## Coupling-parameter formula and concavity of the free energy

Consider $N$ identical classical particles in a periodic box of volume $V$ at temperature $T$, with $\beta=1/(k_BT)$ and density $\rho=N/V$. Distances are taken to the nearest periodic image. The particles interact through the Lennard-Jones potential, written with its minimum at $r_m=2^{1/6}\sigma$:

$$u(r)=\varepsilon\left[\left(\frac{r_m}{r}\right)^{12}-2\left(\frac{r_m}{r}\right)^{6}\right].$$

Split it as $u=u_0+w$. The tail is $w=-\varepsilon$ for $r<r_m$ and $w=u$ for $r\ge r_m$. The reference part is $u_0=u+\varepsilon$ for $r<r_m$ and zero beyond. Summing each part over pairs gives $U_0$ and $W$, and the tail is switched on through

$$U_\lambda=U_0+\lambda W,\qquad 0\le\lambda\le1 .$$

### General statement

The Helmholtz free energy is $A(\lambda)=A_{\rm kin}-\beta^{-1}\ln Z(\lambda)$, where $A_{\rm kin}$ does not depend on $\lambda$ and

$$Z(\lambda)=\int e^{-\beta(U_0+\lambda W)}\,d\mathbf r^N .$$

Since $-\varepsilon\le w\le0$, $W$ is bounded at fixed $N$, and $Z$ may be differentiated under the integral. At fixed $N,V,T$ the first derivative is

$$\frac{dA}{d\lambda}=\frac{1}{Z}\int W e^{-\beta U_\lambda}\,d\mathbf r^N=\langle W\rangle_\lambda .$$

Differentiating the numerator gives $-\beta\langle W^2\rangle_\lambda$, and differentiating $1/Z$ gives $+\beta\langle W\rangle_\lambda^2$. Hence

$$\frac{d^2A}{d\lambda^2}=-\beta\left(\langle W^2\rangle_\lambda-\langle W\rangle_\lambda^2\right)\le0 .$$

So $A(\lambda)$ is concave and $\langle W\rangle_\lambda$ never increases with $\lambda$. Integrating the first derivative, with $A=A(1)$ and $A_0=A(0)$, and using this monotonicity gives

$$\langle W\rangle_1\le A-A_0=\int_0^1\langle W\rangle_\lambda\,d\lambda\le\langle W\rangle_0 .$$

To express the average through pairs, define $g$ by

$$\rho^2g(\mathbf r;\lambda)=\Big\langle\sum_{i\ne j}\delta(\mathbf r_i-\mathbf s)\,\delta(\mathbf r_j-\mathbf s-\mathbf r)\Big\rangle_\lambda ,$$

which is independent of $\mathbf s$ by translational invariance. Multiplying by $w(r)/2$ and integrating over $\mathbf s$ and $\mathbf r$ gives $\langle W\rangle_\lambda=(N\rho/2)\int g\,w\,d\mathbf r$. Therefore

$$\frac{A-A_0}{N}=\frac{\rho}{2}\int_0^1d\lambda\int g(\mathbf r;\lambda)\,w(r)\,d\mathbf r .$$

### Two particles on a square

A nonzero variance requires at least two values of $W$. Place two particles on the four corners of a square of side $r_m$, and let the configuration integral become a sum over placements. The reference potential forbids double occupation and vanishes for every pair of distinct corners. Distances here are the direct ones between corners.

Of the six placements, four put the particles on an edge, where $W=-\varepsilon$. Two put them on a diagonal, where $r=\sqrt2\,r_m$ and

$$W=\varepsilon\left(\frac1{64}-\frac14\right)=-\frac{15}{64}\varepsilon .$$

The configuration sum is thus

$$Z(\lambda)=4e^{\lambda\beta\varepsilon}+2e^{15\lambda\beta\varepsilon/64}.$$

With $\delta=49\beta\varepsilon/64$, the probability of an edge placement is

$$p(\lambda)=\frac{2}{2+e^{-\delta\lambda}} .$$

The mean and the curvature follow:

$$\langle W\rangle_\lambda=-\frac{\varepsilon}{64}(15+49p),\qquad
\frac{d^2A}{d\lambda^2}=-\beta\left(\frac{49\varepsilon}{64}\right)^2p(1-p).$$

From $Z(1)/Z(0)$ the free-energy change is

$$A-A_0=-\frac{15}{64}\varepsilon-k_BT\ln\frac{1+2e^{\delta}}{3}.$$

### Comparison with the pair formula

The density is now $\rho=1/2$ per site, and $\rho^2g$ is the probability that two given corners are both occupied. This probability is $p/4$ for an edge and $(1-p)/2$ for a diagonal, so

$$g_{\rm edge}=p,\qquad g_{\rm diag}=2(1-p).$$

Each corner has two edge neighbours and one diagonal neighbour. The sum that replaces the spatial integral gives

$$\frac{\rho}{2}\left[2g_{\rm edge}(-\varepsilon)+g_{\rm diag}\left(-\frac{15}{64}\varepsilon\right)\right]=\frac{\langle W\rangle_\lambda}{2},$$

as required for $N=2$. Since $\int_0^1p\,d\lambda=\delta^{-1}\ln[(1+2e^\delta)/3]$, integration over $\lambda$ reproduces $(A-A_0)/2$ from the configuration sum.

For a Lennard-Jones model of methane at 112 K, take an assumed well depth $\varepsilon/k_B=$ 150 K. Then $\varepsilon=$ 12.9 meV and $\delta=$ 1.03, and the square gives:

| $\lambda$ | $g_{\rm edge}$ | $g_{\rm diag}$ | $\langle W\rangle_\lambda$ (meV) | $d^2A/d\lambda^2$ (meV) |
|---|---|---|---|---|
| 0 | 0.667 | 0.667 | −9.63 | −2.26 |
| 1/2 | 0.770 | 0.461 | −10.6 | −1.80 |
| 1 | 0.848 | 0.304 | −11.4 | −1.31 |

The tail moves probability from the diagonals to the edges, which lowers $\langle W\rangle_\lambda$. The free-energy change is −10.6 meV, or −5.30 meV per particle. It lies between the two end values of $\langle W\rangle_\lambda$, as concavity demands.

Taylor's theorem with integral remainder isolates the effect of this rearrangement:

$$A-A_0-\langle W\rangle_0=-\beta\int_0^1(1-\lambda)\left(\langle W^2\rangle_\lambda-\langle W\rangle_\lambda^2\right)d\lambda\le0 .$$

For the square this difference is −0.977 meV. First-order perturbation theory, which keeps the reference structure and sets $A-A_0=\langle W\rangle_0$, therefore gives an upper bound.

The plot below shows $A-A_0$ for the square and its two bounds as functions of temperature, with $\varepsilon/k_B=$ 150 K held fixed. The free-energy change lies between the bounds throughout. It approaches the first-order value $\langle W\rangle_0$ on heating and falls further below it on cooling, as the edge placements gain weight.

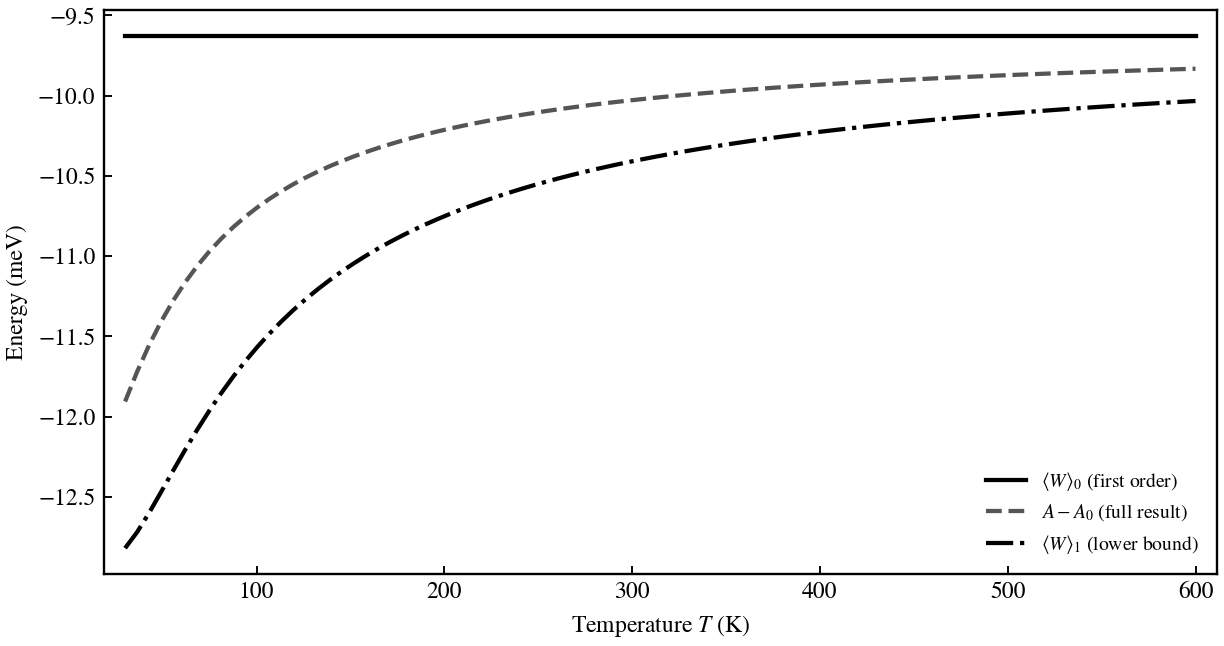

